**Semicircle law and resistivity product for quantum Hall stripes: a two-edge model**

**Model**
- Model of a GaAs electron layer at ν = 5/2. Spin-resolved levels are counted, so M = 2. An in-plane field is taken to have fixed the stripe axis y.
- Stripes of filling M + 1 and M alternate along x with period a. One period holds two chiral edges.
- An edge at voltage V carries current (e²/h)V in its running direction. The left edge of each M + 1 stripe runs along −y, the right edge along +y.
- Linear, incoherent scattering joins neighbouring edges. A voltage drop Δ drives the current (e²/h)Δ/ℓ per unit length, with ℓ = ℓe across an M + 1 stripe and ℓ = ℓh across an M stripe.
- The M filled levels add only their Hall response.
- Convention: jx = σxx Ex + σxy Ey, jy = −σxy Ex + σyy Ey, where E is minus the mean gradient of V. Conductivities are in e²/h, resistivities in h/e².

**Solution**

Let Δe and Δh be the voltage drops along +x across the two stripes. They add up to the drop over one period:

Δe + Δh = a Ex.

Current conservation on either edge, with ∂V/∂y = −Ey, gives

Δh/ℓh − Δe/ℓe = Ey.

Hence

Δe = ℓe(a Ex − ℓh Ey)/(ℓe + ℓh),
Δh = ℓh(a Ex + ℓe Ey)/(ℓe + ℓh).

The current densities are

jx = M Ey + Δh/ℓh (across an M stripe),
jy = −M Ex − Δe/a (averaged over a period).

Across an M + 1 stripe, jx = (M + 1)Ey + Δe/ℓe, which is the same by the edge equation. Reading off coefficients:

σxx = a/(ℓe + ℓh)
σyy = ℓe ℓh/[a(ℓe + ℓh)]
σxy = M + ℓe/(ℓe + ℓh)

**Semicircle**

σxx σyy = ℓe ℓh/(ℓe + ℓh)² and σxy − M − 1/2 = (ℓe − ℓh)/[2(ℓe + ℓh)]. Therefore

σxx σyy + (σxy − M − 1/2)² = 1/4.

**Product rule**

At half filling the two stripes have equal width. Assume also particle-hole symmetry, which exchanges them: ℓe = ℓh. Then σxy = M + 1/2 and σxx σyy = 1/4. With D = σxx σyy + σxy² = [M² + (M + 1)²]/2, inversion gives ρxx = σyy/D, ρyy = σxx/D and

ρxx ρyy = 1/[M² + (M + 1)²]².

The common scattering length has dropped out.

**Numbers**

Assumed: a = 150 nm and the lengths in the table. Case C keeps equal widths but drops the symmetry.

| Case | ℓe (nm) | ℓh (nm) | σxx | σyy | σxy | ρxx | ρyy | ρxx ρyy |
|---|---|---|---|---|---|---|---|---|
| A | 1000 | 1000 | 0.0750 | 3.33 | 2.50 | 0.513 | 0.0115 | 0.00592 |
| B | 2000 | 2000 | 0.0375 | 6.67 | 2.50 | 1.03 | 0.00577 | 0.00592 |
| C | 1500 | 500 | 0.0750 | 2.50 | 2.75 | 0.323 | 0.00968 | 0.00312 |

A and B share one product, with √(ρxx ρyy) = 1986 Ω. C lies on the same semicircle, but its product is smaller: half filling without ℓe = ℓh does not fix it.

The product rule's last step, in which the common scattering length ℓ = ℓe = ℓh drops out, is plotted for M = 2 and a = 150 nm. As ℓ grows, ρxx rises and ρyy falls, with a crossing at ℓ = a, while √(ρxx ρyy) stays at 0.0769 h/e².

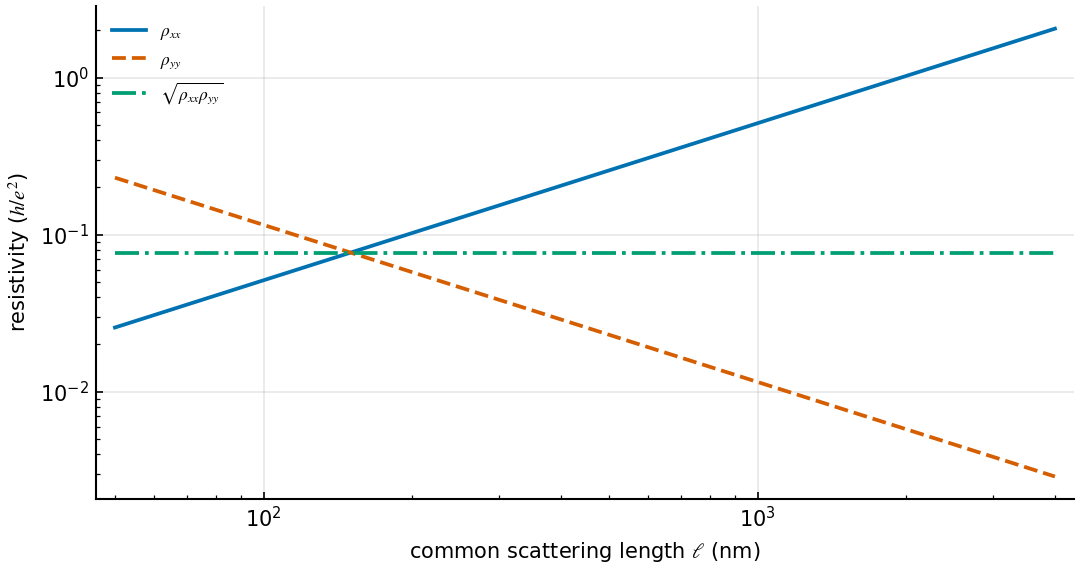

**General statement**

Let a period L contain N stripe pairs with lengths ℓe,n and ℓh,n. Conservation on every edge makes

J = Δh,n/ℓh,n = Δe,n/ℓe,n + Ey

the same for all n. Summing the drops to L Ex reproduces the two-edge formulas with

a → L, ℓe → Σ ℓe,n, ℓh → Σ ℓh,n.

The semicircle thus holds for any such sequence, and the product rule holds whenever the two sums are equal. The two-edge model is the case N = 1.